# Steady F/C ratio of an ion-defluorinated film: a one-carbon model

**Aim.** I want the F/C ratio $x$ of a steady fluorocarbon film on silicon in a CHF₃ plasma. The claim to check is

$$x=\frac{x_0}{1+\beta},\qquad \beta=\frac{q\,G_i N}{G_c}.$$

One carbon atom with room for two fluorines is enough to test it. That gives three states and a linear problem that closes by hand.

## Conventions and premises

- $N$ is the number of film carbons per area, and it is constant in time.
- $G_c$ is the flux of carbon that is incorporated, not the flux that merely strikes the surface. Each incorporated carbon brings $x_0$ fluorines on average.
- $G_i$ is the ion flux. The cross-section $q$ is counted per fluorine atom and has the same value throughout the film, so each fluorine is lost at the rate $k=qG_i$.
- Constant $N$ requires carbon to leave at the flux $G_c$. In a well-mixed film each carbon is equally likely to be the next to leave, whatever its fluorine content. It takes its fluorines with it, so removal occurs at the film composition.
- Fluorine has no other source or sink. Abstraction by hydrogen and uptake by the silicon are set to zero.

The removal flux $G_c$ is shared among $N$ carbons, so each carbon is replaced at the rate $r=G_c/N$. Hence $\beta=k/r$.

## The three-state model

I follow one carbon site. Every incoming carbon is assumed to be a CF₂ unit, so the incoming ratio has the assumed value $x_0=$ 2. The site holds $n=2$, 1 or 0 fluorines, with probabilities $p_2,p_1,p_0$. Two processes act:

- defluorination, $2\to1$ at the rate $2k$ and $1\to0$ at the rate $k$;
- replacement by fresh CF₂, which resets any state to $n=2$ at the rate $r$.

Replacement of a site that already has $n=2$ changes nothing, so

$$\frac{d}{dt}\begin{pmatrix}p_2\\p_1\\p_0\end{pmatrix}=
\begin{pmatrix}-2k&r&r\\2k&-(r+k)&0\\0&k&-r\end{pmatrix}
\begin{pmatrix}p_2\\p_1\\p_0\end{pmatrix}.$$

Each column sums to zero, which conserves probability.

**Steady state.** The first row with $p_1+p_0=1-p_2$ gives $2kp_2=r(1-p_2)$. The second row then gives $p_1$, and the third gives $p_0$:

$$p_2=\frac{r}{r+2k},\qquad p_1=\frac{2kr}{(r+k)(r+2k)},\qquad p_0=\frac{2k^2}{(r+k)(r+2k)}.$$

The mean fluorine number per carbon is

$$x=2p_2+p_1=\frac{2r\,[(r+k)+k]}{(r+k)(r+2k)}=\frac{2r}{r+k}=\frac{2}{1+\beta}.$$

The factor $r+2k$ cancels, and the claimed form remains with $x_0=2$.

**Approach to the steady state.** The matrix has the eigenvalues $0$, $-(r+k)$ and $-(r+2k)$. Multiplying it from the left by the row $(2,1,0)$ gives an equation for the mean alone:

$$\frac{dx}{dt}=r(2-x)-kx.$$

A film that starts as pure CF₂ therefore follows

$$x(t)=\frac{2}{1+\beta}+\left(2-\frac{2}{1+\beta}\right)e^{-(r+k)t}.$$

The rate $r+2k$ appears in the state probabilities but drops out of the mean.

## Comparison with the general statement

For $N$ carbons per area and any mixture of incoming units with mean ratio $x_0$, I balance fluorine per area:

$$\underbrace{x_0G_c}_{\text{brought in}}=\underbrace{xG_c}_{\text{leaves with carbon}}+\underbrace{qG_i\,xN}_{\text{defluorination}}.$$

Solving for $x$ gives $x=x_0/(1+qG_iN/G_c)$. At $x_0=2$ this is the three-state result, with no remainder.

The ages of the carbons show why the model and the balance agree. Replacement at a constant rate gives the age density $re^{-rt}$, and a fluorine survives to age $t$ with probability $e^{-kt}$. The surviving fraction is

$$\int_0^\infty re^{-rt}e^{-kt}\,dt=\frac{r}{r+k}=\frac{1}{1+\beta}.$$

This fraction does not depend on how many fluorines a carbon started with, so the average over incoming units brings in $x_0$ alone.

The model also holds something that the balance does not. If the two fluorines of a site survived independently, $p_2$ would be $1/(1+\beta)^2$. Instead,

$$p_2-\frac{1}{(1+\beta)^2}=\frac{\beta^2}{(1+2\beta)(1+\beta)^2}>0.$$

The two fluorines share the age of their carbon, which correlates their survival. The mean is a sum over single fluorines, so this correlation leaves $x$ unchanged.

## Numbers for a 4 nm film

The thickness is $d=$ 4 nm. The other inputs are assumed parameters of a model film, so the results belong to the model:

| Assumed quantity | Value |
|---|---|
| carbon density $n_C$ | 3 × 10²² cm⁻³ |
| incorporated carbon flux $G_c$ | 10¹⁶ cm⁻² s⁻¹ |
| ion flux $G_i$ | 5 × 10¹⁵ cm⁻² s⁻¹ |
| cross-section per fluorine $q$ | 10⁻¹⁶ cm² |
| incoming ratio $x_0$ | 2 |

From $N=n_Cd$ I get 1.20 × 10¹⁶ carbons per cm². The mean residence time of a carbon is $N/G_c=$ 1.20 s, and the defluorination rate is $k=$ 0.500 s⁻¹. Their product is $\beta=$ 0.600.

| Result | Value |
|---|---|
| $p_2$ | 0.455 |
| $p_1$ | 0.341 |
| $p_0$ | 0.205 |
| $x=2p_2+p_1$ | 1.25 |
| $x_0/(1+\beta)$ | 1.25 |
| relaxation time $1/(r+k)$ | 0.750 s |

The fluorine budget closes as well. Of the incoming 2.00 × 10¹⁶ cm⁻² s⁻¹, defluorination takes 7.50 × 10¹⁵ cm⁻² s⁻¹ and carbon removal takes 1.25 × 10¹⁶ cm⁻² s⁻¹.

With the same fluxes, density and cross-section, a film of twice the thickness has twice the $\beta$, and its ratio falls to 0.909. Its carbons stay twice as long under the ions.

## What the mixing premise does

To see the premise at work, I keep $N$, $G_c$ and $k$ but remove the carbons strictly in order of arrival. Every carbon then stays for the time $N/G_c$, and the ages in the film are spread evenly from zero to that time. The film mean becomes

$$x_{\text{ordered}}=x_0\int_0^1e^{-\beta u}\,du=x_0\,\frac{1-e^{-\beta}}{\beta}.$$

The carbon that leaves has the ratio $x_0e^{-\beta}$. This is below the film mean, because it is the smallest value of the integrand. Removal is no longer at the film composition, and the balance reads $x_0=x_0e^{-\beta}+\beta x_{\text{ordered}}$.

With the numbers above, the ordered film has $x_{\text{ordered}}=$ 1.50, against 1.25 for the mixed film. The ordered value is larger for every $\beta>0$, since $e^{\beta}>1+\beta$ is equivalent to $(1-e^{-\beta})/\beta>1/(1+\beta)$. The form $x_0/(1+\beta)$ thus rests on removal at the film composition, and the three-state model builds that in through a replacement rate that is the same for every $n$.

How much does the order of carbon removal change the film's F/C ratio as $\beta$ grows? The plot shows the ratio for mixed and for ordered removal at fixed $x_0=$ 2, with a vertical line at $\beta=$ 0.600 for the 4 nm film. The two curves start together near $x_0$, and the ordered one then stays above the mixed one by a gap that first widens and later narrows.

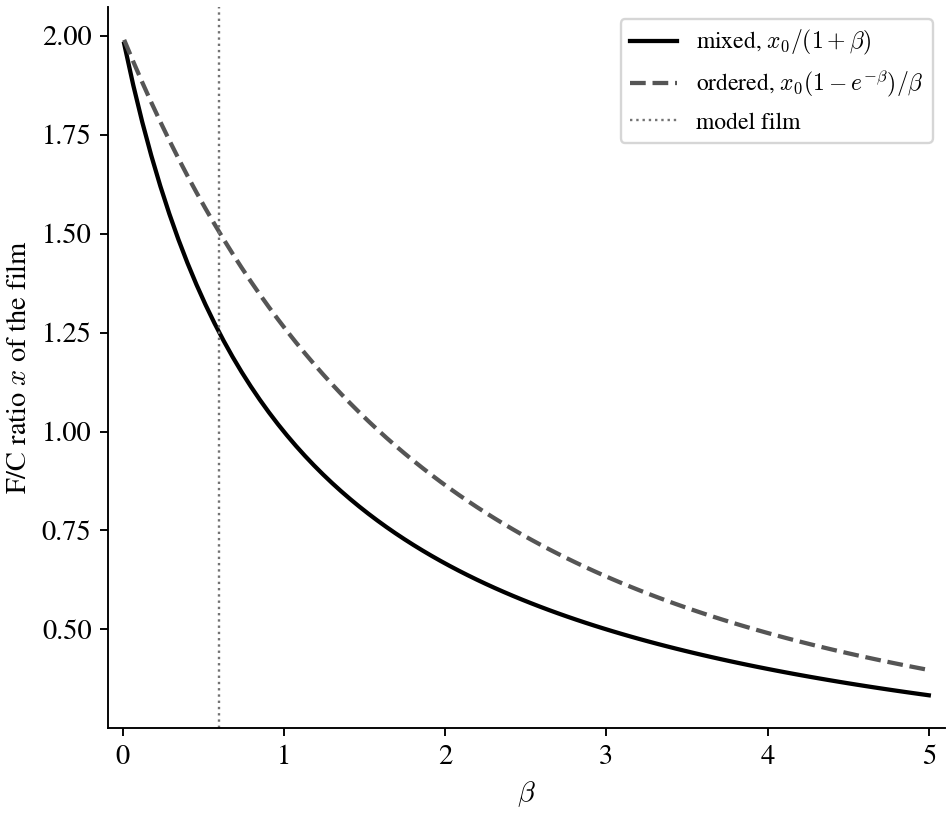

